\section*{Parametrically driven lossy mode below threshold: limits and scaling}

\subsection*{1. Model and closed-time-path action}

One bosonic mode, in the frame rotating at half the parametric drive frequency and on resonance with it:
\begin{equation}
\frac{H}{\hbar}=\frac{i\varepsilon}{2}\left(a^{\dagger 2}-a^2\right),\qquad \varepsilon\ge 0 .
\end{equation}
Loss at energy rate $\kappa$ into a Markovian bath of occupation $N$:
\begin{equation}
\dot\rho=-\frac{i}{\hbar}[H,\rho]+\kappa(N+1)\mathcal D[a]\rho+\kappa N\,\mathcal D[a^\dagger]\rho,\qquad
\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}.
\end{equation}

Conventions: weight $e^{iS}$; forward and backward fields $a_\pm$; $a_{c}=(a_++a_-)/\sqrt2$, $a_{q}=(a_+-a_-)/\sqrt2$; Fourier factor $e^{-i\omega t}$. Field-independent terms go into the normalisation $Z=1$. The action is
\begin{equation}
\begin{aligned}
S=\int\! dt\,\Big[&a_q^*\Big(i\partial_t+\frac{i\kappa}{2}\Big)a_c+a_c^*\Big(i\partial_t-\frac{i\kappa}{2}\Big)a_q\\
&+i\kappa(2N+1)|a_q|^2-i\varepsilon\left(a_q^*a_c^*-a_qa_c\right)\Big].
\end{aligned}
\end{equation}
In the Nambu basis $(a_c,a_c^*)$ the inverse retarded propagator is
\begin{equation}
\begin{pmatrix}\omega+i\kappa/2&-i\varepsilon\\ i\varepsilon&-\omega-i\kappa/2\end{pmatrix},
\qquad \det=-\left(\omega+\frac{i\kappa}{2}\right)^2-\varepsilon^2 .
\end{equation}
Its zeros are the poles
\begin{equation}
\omega_\mp=-i\gamma_\mp,\qquad \gamma_\mp=\frac{\kappa}{2}\mp\varepsilon .
\end{equation}
Both lie in the lower half plane if $\varepsilon<\kappa/2$. Threshold is $\varepsilon=\kappa/2$.

Set $a_j=(x_j+ip_j)/\sqrt2$ for $j=c,q$. After integration by parts the action separates:
\begin{equation}
S=\int\! dt\,\Big[p_q(\partial_t+\gamma_-)x_c-x_q(\partial_t+\gamma_+)p_c+\frac{i\kappa(2N+1)}{2}\left(x_q^2+p_q^2\right)\Big].
\end{equation}
Decoupling the quadratic quantum terms with Gaussian noises gives
\begin{equation}
\dot x_c=-\gamma_-x_c+\xi_x,\quad \dot p_c=-\gamma_+p_c+\xi_p,\quad
\langle\xi_j(t)\xi_k(t')\rangle=\kappa(2N+1)\delta_{jk}\delta(t-t').
\end{equation}
The variances $V_x=\langle x_c^2\rangle$ and $V_p=\langle p_c^2\rangle$ are symmetrised operator variances in units of the vacuum variance.

\subsection*{2. Dimensional analysis and steady state}

The rates $\varepsilon,\kappa$ have dimension 1/time and $N$ has none. Equal-time quantities therefore depend on $N$ and
\begin{equation}
s=\frac{2\varepsilon}{\kappa},\qquad 0\le s<1 .
\end{equation}
Time enters as $\kappa t$, frequency as $\omega/\kappa$. A noise of strength $D$ and a damping rate $\gamma$ give the variance $D/(2\gamma)$, so
\begin{equation}
V_x=\frac{2N+1}{1-s},\qquad V_p=\frac{2N+1}{1+s}.
\end{equation}
With $n=\langle a^\dagger a\rangle=(V_x+V_p)/4-1/2$,
\begin{equation}
n=\frac{N}{1-s^2}+\frac{s^2}{2(1-s^2)} .
\end{equation}
At $N=0$ these become
\begin{equation}
n=\frac{2\varepsilon^2}{\kappa^2-4\varepsilon^2},\qquad V_p=\frac{\kappa}{\kappa+2\varepsilon}>\frac12 .
\end{equation}

Operator check at $N=0$, with $m=\langle a^2\rangle$ real: the master equation gives $\dot n=-\kappa n+2\varepsilon m$ and $\dot m=-\kappa m+\varepsilon(2n+1)$. Their stationary solution has the same $n$.

\subsection*{3. Drive strength at $N=0$}

\textbf{Weak drive,} $s\ll1$. Geometric series give
\begin{equation}
n=\frac{s^2}{2}+\frac{s^4}{2}+\dots,\qquad V_p=1-s+s^2-\dots,\qquad V_xV_p=1+s^2+\dots
\end{equation}
Squeezing is first order in $s$; photon number and excess uncertainty product are second order. At fixed $\varepsilon$ this is the large-$\kappa$ regime, with $n\simeq2\varepsilon^2/\kappa^2$ and relative correction $4\varepsilon^2/\kappa^2$.

\textbf{Near threshold,} $\delta=1-s\ll1$. From $n=(1-\delta)^2/[2\delta(2-\delta)]$,
\begin{equation}
n=\frac1{4\delta}-\frac38+\dots,\qquad V_x=\frac1\delta,\qquad V_p=\frac12+\frac\delta4+\dots
\end{equation}
The photon number diverges through $V_x$, while $V_p$ tends to $1/2$.

\textbf{Crossover of $V_p$.} The two linear forms $1-s$ and $1/2+(1-s)/4$ meet at $s=1/3$.

\textbf{Crossover of $n$.} The leading forms $s^2/2$ and $1/(4\delta)$ do not meet: that would need $s^2(1-s)=1/2$, but the maximum of the left side is $4/27$, at $s=2/3$. Use a factor-of-two criterion instead:
\begin{equation}
\frac{n}{s^2/2}=\frac1{1-s^2}\le2\ \Leftrightarrow\ s\le\frac1{\sqrt2},\qquad
\frac{n}{1/(4\delta)}=\frac{2s^2}{1+s}\ge\frac12\ \Leftrightarrow\ s\ge\frac{1+\sqrt{17}}8 .
\end{equation}
Both forms meet the criterion for $s$ from 0.640 to 0.707. This interval is the crossover.

The plot below shows the steady-state $n$ at $N=0$ against $s$, together with its two leading forms; the vertical lines bound the crossover interval. The full result runs between the two forms, leaving the weak-drive form as $s$ grows and approaching the near-threshold form as $s\to1$, while the forms themselves never meet.

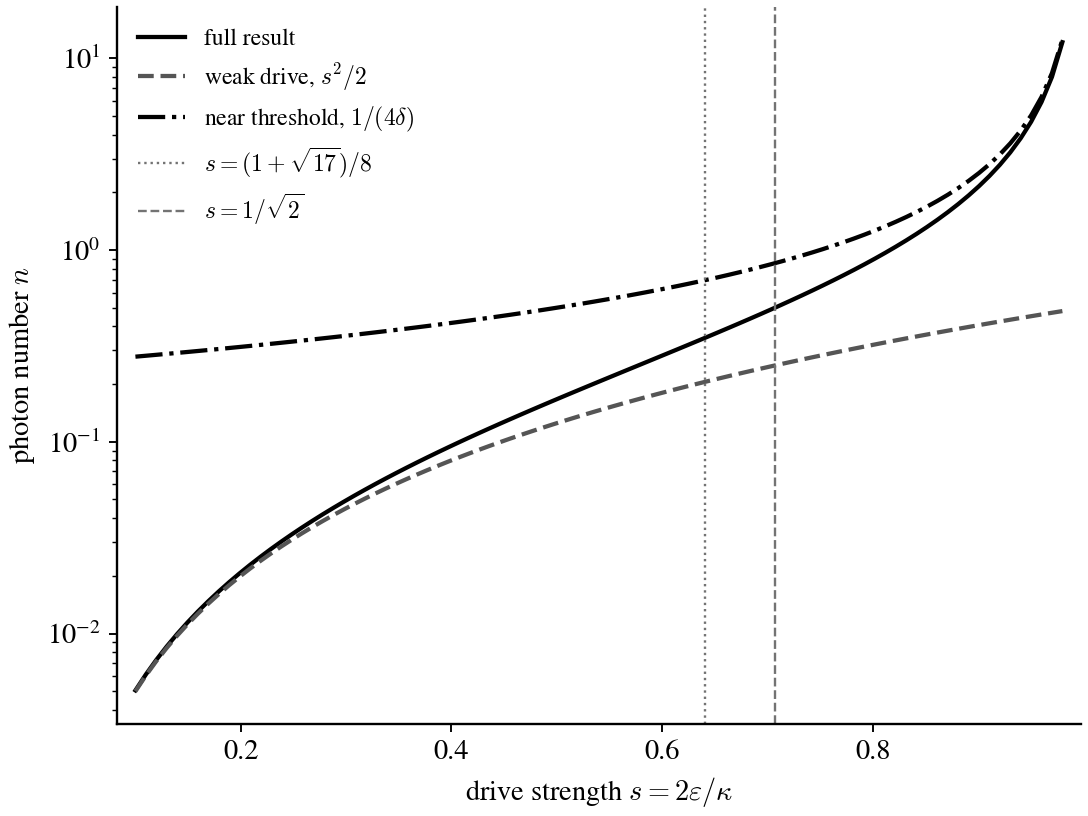

\subsection*{4. Bath occupation}

For $N\to0$ the vacuum results hold, with relative correction $2N$ in both variances. For $N\gg1$, $V_p\simeq2N/(1+s)$ with relative correction $1/(2N)$. Two crossovers separate these regimes:
\begin{itemize}
\item The thermal and vacuum parts of $n$ are equal at $N=s^2/2$.
\item The variance $V_p$ equals the vacuum value at $N=s/2$; squeezing below vacuum requires $N<s/2$.
\end{itemize}
As $s\to1$, $V_p\to N+1/2$. Hence a bath with $N\ge1/2$ permits no steady-state squeezing below vacuum at any $s<1$.

\subsection*{5. Frequency}

The intracavity spectra, normalised by $V=\int d\omega\,S(\omega)/2\pi$, are
\begin{equation}
S_{x,p}(\omega)=\frac{\kappa(2N+1)}{\omega^2+\gamma_\mp^2}.
\end{equation}
Low frequency: a plateau $\kappa(2N+1)/\gamma_\mp^2$ with relative correction $-\omega^2/\gamma_\mp^2$. High frequency: a tail $\kappa(2N+1)/\omega^2$ with relative correction $-\gamma_\mp^2/\omega^2$. Plateau and tail meet at $\omega=\gamma_\mp$. The two corner frequencies have the ratio $\gamma_+/\gamma_-=(1+s)/(1-s)$, which diverges at threshold.

At $N=0$, divide by the undriven spectrum:
\begin{equation}
\frac{S_p(\omega)}{S_p(\omega)|_{s=0}}=\frac{\omega^2+\kappa^2/4}{\omega^2+\gamma_+^2}
\to
\begin{cases}
(1+s)^{-2}, & \omega\to0,\\[2pt]
1-\dfrac{\kappa^2s(2+s)}{4\omega^2}+\dots, & \omega\to\infty .
\end{cases}
\end{equation}
The zero-frequency ratio tends to $1/4$ at threshold, whereas the variance, which integrates over all frequencies, tends to $1/2$.

\subsection*{6. Time}

Start from vacuum at $t=0$ with $N=0$. Integrating the Langevin equations,
\begin{equation}
V_p(t)=\frac{1+s\,e^{-\kappa(1+s)t}}{1+s},\qquad
V_x(t)=\frac{1-s\,e^{-\kappa(1-s)t}}{1-s}.
\end{equation}
Short times:
\begin{equation}
V_p=1-s\kappa t+\frac{s(1+s)}2(\kappa t)^2+\dots,\qquad
V_x=1+s\kappa t-\frac{s(1-s)}2(\kappa t)^2+\dots
\end{equation}
Since $s\kappa=2\varepsilon$, the first-order change does not contain $\kappa$. The initial lines meet the steady-state values at
\begin{equation}
t_p=\frac1{\kappa(1+s)},\qquad t_x=\frac1{\kappa(1-s)} .
\end{equation}
At threshold $t_x$ diverges and $V_x(t)=1+\kappa t$.

For $s>1$ the same linear equations give exponential growth of $V_x$, while $V_p(t)\to1/(1+s)<1/2$. The steady-state bound $V_p>1/2$ thus comes from the stability of $x$, not from the equation for $p$. For $\kappa\to0$ at fixed $\varepsilon$ and $t$, $V_p(t)\to e^{-2\varepsilon t}$.

\subsection*{7. Dual-pumped Si$_3$N$_4$ microring: a model}

\textbf{Premises.} Two undepleted classical pumps $\beta_1,\beta_2$ drive modes on either side of the signal mode $a$. All three modes share the Kerr rate $g$, the intrinsic loss $\kappa_i$ and the bus coupling $\kappa_e$, with $\kappa=\kappa_i+\kappa_e$. At each power the dispersion is tuned so that both pumps are resonant and their mean frequency equals the shifted signal resonance. Signal self-Kerr and four-wave mixing into other modes are dropped. The signal frequency $\omega_0$ is used for both pump photon energies.

\textbf{Drive rate.} Insert $A=a+\beta_1+\beta_2$ in $-(\hbar g/2)A^{\dagger2}A^2$. The squeezing term is $-\hbar g\beta_1\beta_2a^{\dagger2}+\mathrm{h.c.}$ Choosing the pump phases so that $\beta_1\beta_2=-i|\beta_1\beta_2|$ gives $\varepsilon=2g|\beta_1\beta_2|$.

\textbf{Threshold power.} A resonant pump of bus power $P_j$ satisfies $0=-(\kappa/2)\beta_j+\sqrt{\kappa_e}\,\beta_{\mathrm{in},j}$ with $|\beta_{\mathrm{in},j}|^2=P_j/(\hbar\omega_0)$, so $|\beta_j|^2=4\kappa_eP_j/(\hbar\omega_0\kappa^2)$. Therefore
\begin{equation}
s=\frac{\sqrt{P_1P_2}}{P_{\mathrm{th}}},\qquad P_{\mathrm{th}}=\frac{\hbar\omega_0\kappa^3}{16\,g\,\kappa_e}.
\end{equation}
At weak drive and $N=0$, $n\simeq P_1P_2/(2P_{\mathrm{th}}^2)$. At fixed $\kappa_e/\kappa$ and fixed powers, $s\propto g\kappa^{-2}$, and this weak-drive photon number scales as $g^2\kappa^{-4}$.

\textbf{Coupling regimes} at fixed $\kappa_i$:
\begin{equation}
\frac{\kappa^3}{\kappa_e}=
\begin{cases}
\dfrac{\kappa_i^3}{\kappa_e}\left(1+\dfrac{3\kappa_e}{\kappa_i}+\dots\right), & \kappa_e\ll\kappa_i,\\[8pt]
\kappa_e^2\left(1+\dfrac{3\kappa_i}{\kappa_e}+\dots\right), & \kappa_e\gg\kappa_i .
\end{cases}
\end{equation}
The leading forms cross at $\kappa_e=\kappa_i$. Setting the derivative of $\kappa^3/\kappa_e$ to zero puts the minimum threshold at $\kappa_e=\kappa_i/2$, where $P_{\mathrm{th}}=27\hbar\omega_0\kappa_i^2/(64g)$.

\textbf{Numbers.} Assumed model parameters: signal wavelength 1550 nm, $\kappa_i=$ 0.3 ns$^{-1}$, $\kappa_e=$ 0.3 ns$^{-1}$, $g=$ 6 s$^{-1}$. They give $P_{\mathrm{th}}=$ 0.961 mW per pump for equal pumps; with $\kappa_e=\kappa_i/2$ it would be 0.811 mW.

At 300 K, $\hbar\omega_0/(k_BT)=$ 30.9. The Bose occupation $N=[e^{\hbar\omega_0/(k_BT)}-1]^{-1}$ is below $s^2/2$ in every row of the table, so the vacuum part of $n$ exceeds the thermal part. For equal pumps $P_1=P_2=P$:

\begin{center}
\begin{tabular}{ccccccc}
$P$ (mW) & $s$ & $n$ & $V_x$ & $V_p$ & $t_x$ (ns) & $t_p$ (ns)\\ \hline
0.1 & 0.104 & 0.00547 & 1.12 & 0.906 & 1.86 & 1.51\\
0.5 & 0.520 & 0.185 & 2.08 & 0.658 & 3.47 & 1.10\\
0.9 & 0.936 & 3.56 & 15.7 & 0.516 & 26.2 & 0.861
\end{tabular}
\end{center}

The crossover of $V_p$ lies at $P=P_{\mathrm{th}}/3=$ 0.320 mW. That of $n$ extends from 0.616 to 0.680 mW. The first row lies below both crossovers, the second between them, and the third above both. These values are results of the model ring.